## Sigmund yield inverted: surface barrier and deposited energy for Ga⁺ on Ge

### Model and conventions

Amorphous Ge, planar surface, normal incidence, ion energy 30 keV. Linear cascade: moving atoms hit atoms at rest. Electronic loss and bulk binding are set to zero for the recoils.

- $N$: atomic density. $E_0,\theta_0$: energy and angle to the outward normal inside the target. $E_1,\theta_1$: the same outside.
- Low-energy collisions ($m=0$): $d\sigma=C_0\,dT/T$, $0<T<E$.
- Energy deposited in nuclear collisions per unit depth at the surface: $F_D(0)=\alpha N S_n$, with $S_n$ the nuclear stopping cross-section of the ion.
- Escape requires $E_0\cos^2\theta_0>U_0$.
- Assumed: $C_0=$ 0.018 nm² and $S_n=$ 30 eV nm².

Unknowns: $U_0$ and $\alpha$.

### Data

The values are made for this exercise and rounded as data are. Errors are one standard deviation, include rounding, and are independent unless a covariance is given.

| Quantity | Value |
|---|---|
| beam current | 1 nA |
| exposure time | 100 s |
| relative error of the ion charge, $u_Q$ | 2 % |
| sputtered Ge atoms, all collected, $M$ | 4.9 × 10¹² |
| relative error of $M$, $u_M$ | 3 % |
| sputtered atoms analysed in energy, $n$ | 20000 |
| of these, with $E_1<w_1=$ 6 eV | 7352 |
| of these, with $E_1<w_2=$ 12 eV | 11361 |

Ions are singly charged. Sputtered particles are single atoms, and the energy analyser detects them with equal probability at all energies. The fluence is taken low enough for the surface to stay Ge.

### Step 1: path length in the cascade

Let $L(E,E_0)\,dE_0$ be the mean path length covered by all atoms while their energy lies in $dE_0$, for a cascade started by one atom of energy $E$. Following that atom over a short path gives

$$N C_0\int_0^E\frac{dT}{T}\,[L(E)-L(E-T)-L(T)]=\delta(E-E_0).$$

On a power $E^p$ with $\mathrm{Re}\,p>0$, the integral operator multiplies by

$$K(p)=\int_0^1\frac{dt}{t}\,[1-(1-t)^p-t^p]=\psi(p)+\gamma,$$

where $\psi$ is the digamma function and $\gamma$ Euler's constant. A Mellin transform then gives, with $c>1$,

$$L=\frac{1}{2\pi i\,NC_0}\int_{c-i\infty}^{c+i\infty}\frac{E^pE_0^{-p-1}}{\psi(p)+\gamma}\,dp .$$

Since $\mathrm{Im}\,\psi(p)=\mathrm{Im}\,p\sum_{j\ge0}|p+j|^{-2}$, all zeros of $K$ are real. For $p>0$, $\psi$ increases, so $p=1$ is the one positive zero; the others are negative. For $E\gg E_0$ the pole at $p=1$ dominates. With $K'(1)=\psi'(1)=\pi^2/6$,

$$L=\frac{6}{\pi^2}\,\frac{E}{NC_0E_0^2}.$$

$L$ is linear in $E$. Several starting atoms therefore contribute according to their total energy, as long as each has energy far above $E_0$.

### Step 2: yield

Replace $E$ by $F_D(0)\,dx$ and take the directions as isotropic. A crossing of a layer $dx$ has path length $dx/\cos\theta_0$, so the outward current per ion, energy and solid angle is

$$J=\frac{6F_D(0)}{\pi^2NC_0E_0^2}\,\frac{\cos\theta_0}{4\pi}.$$

The current at the surface is taken equal to that through a plane in an infinite medium. With $\mu=\cos\theta_0$ and the upper energy limit sent to infinity,

$$Y=\frac{3F_D(0)}{\pi^2NC_0}\int_0^1\mu\,d\mu\int_{U_0/\mu^2}^{\infty}\frac{dE_0}{E_0^2}
=\boxed{\frac{3F_D(0)}{4\pi^2NC_0U_0}}=\frac{3\alpha S_n}{4\pi^2C_0U_0}.$$

$N$ cancels. $Y$ alone fixes $\alpha/U_0$ once $S_n/C_0$ is assumed; a second observable must separate the two.

### Step 3: energy spectrum

The barrier removes $U_0$ from the normal part of the energy:

$$E_1=E_0-U_0,\qquad E_1\cos^2\theta_1=E_0\cos^2\theta_0-U_0.$$

Hence $E_0\cos\theta_0\,dE_0\,d\Omega_0=E_1\cos\theta_1\,dE_1\,d\Omega_1$, and

$$\frac{d^2Y}{dE_1\,d\Omega_1}\propto\frac{E_1\cos\theta_1}{(E_1+U_0)^3}.$$

Energy and angle factorise. The fraction emitted below $w$ is

$$f(w)=2U_0\int_0^w\frac{E_1\,dE_1}{(E_1+U_0)^3}=\left(\frac{w}{w+U_0}\right)^2
\;\Rightarrow\; U_0=w\left(\frac1{\sqrt f}-1\right).$$

### Step 4: inversion

1. First window: $f_1=$ 0.3676, so $U_0=$ 3.90 eV.
2. Yield: $Y=M e/Q$, with $Q$ the current times the time. This gives $Y=$ 7.85 atoms per ion.
3. Surface deposition:

$$\alpha=\frac{4\pi^2C_0}{3S_n}\,U_0Y .$$

The result is $\alpha=$ 0.242.

### Step 5: errors

**Barrier.** To first order,

$$\frac{\delta U_0}{U_0}=-\frac{1}{2(1-\sqrt f)}\,\frac{\delta f}{f}.$$

For $n$ independent atoms, $\mathrm{var}\,f=f(1-f)/n$. With $s=\sqrt f$,

$$u_U=\frac{\sigma_U}{U_0}=\frac{1}{2s\sqrt n}\sqrt{\frac{1+s}{1-s}} .$$

Here $u_U=$ 1.18 %, or $\sigma_U=$ 0.046 eV.

**Best window.** Setting the derivative of $\ln u_U$ to zero gives $1-s^2=s$, so $s=(\sqrt5-1)/2$ and $w=U_0/s$. At the inferred barrier this is $w=$ 6.30 eV. The error at $w_1$ is 1.0004 times the minimum.

The error of the barrier rises steeply for narrow windows and only slowly for wide ones; $w_1$ lies almost at the bottom of the minimum, and $w_2$ a little above it. The curve is $u_U$ against the window limit $w$, with $s=w/(w+U_0)$ and with $U_0=$ 3.90 eV and $n=$ 20000 held fixed.

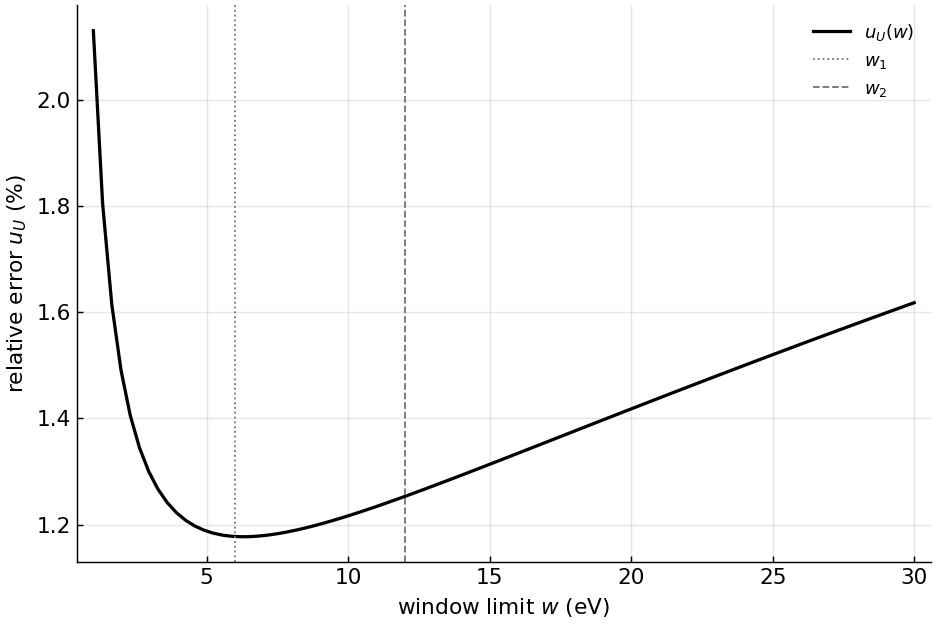

**Check by the second window.** It gives $U_0'=$ 3.92 eV. The windows share atoms, so $\mathrm{cov}(f_1,f_2)=f_1(1-f_2)/n$. With $a_i=w_i f_i^{-3/2}/2$,

$$\sigma_\Delta^2=a_1^2\,\mathrm{var}f_1+a_2^2\,\mathrm{var}f_2-2a_1a_2\,\mathrm{cov}(f_1,f_2).$$

The difference is 0.026 eV and $\sigma_\Delta=$ 0.039 eV. The two windows agree within one standard deviation.

**Deposition factor.** Since $\alpha\propto U_0M/Q$,

$$u_\alpha^2=u_U^2+u_M^2+u_Q^2 .$$

This gives $u_\alpha=$ 3.79 %, or $\sigma_\alpha=$ 0.0092. The barrier supplies 9.6 % of the variance. Letting $n\to\infty$ leaves $\sqrt{u_M^2+u_Q^2}=$ 3.61 %; a smaller error requires a smaller $u_M$ or $u_Q$.

The two inferred parameters share the error of $U_0$. Their correlation coefficient is $u_U/u_\alpha=$ 0.31.

**Assumed inputs.** These enter as

$$\frac{\delta\alpha}{\alpha}=\frac{\delta C_0}{C_0}-\frac{\delta S_n}{S_n},\qquad \delta U_0=0 .$$

The errors above hold at fixed $C_0$ and $S_n$. Without those inputs the data determine $U_0$ and the combination $\alpha S_n/C_0=$ 403 eV.

### Result

| Parameter | Estimate | Standard deviation |
|---|---|---|
| $U_0$ | 3.90 eV | 0.046 eV |
| $\alpha$ | 0.242 | 0.0092 |

Both are parameters of the model inferred from the exercise data; $\alpha$ also rests on the assumed $C_0$ and $S_n$.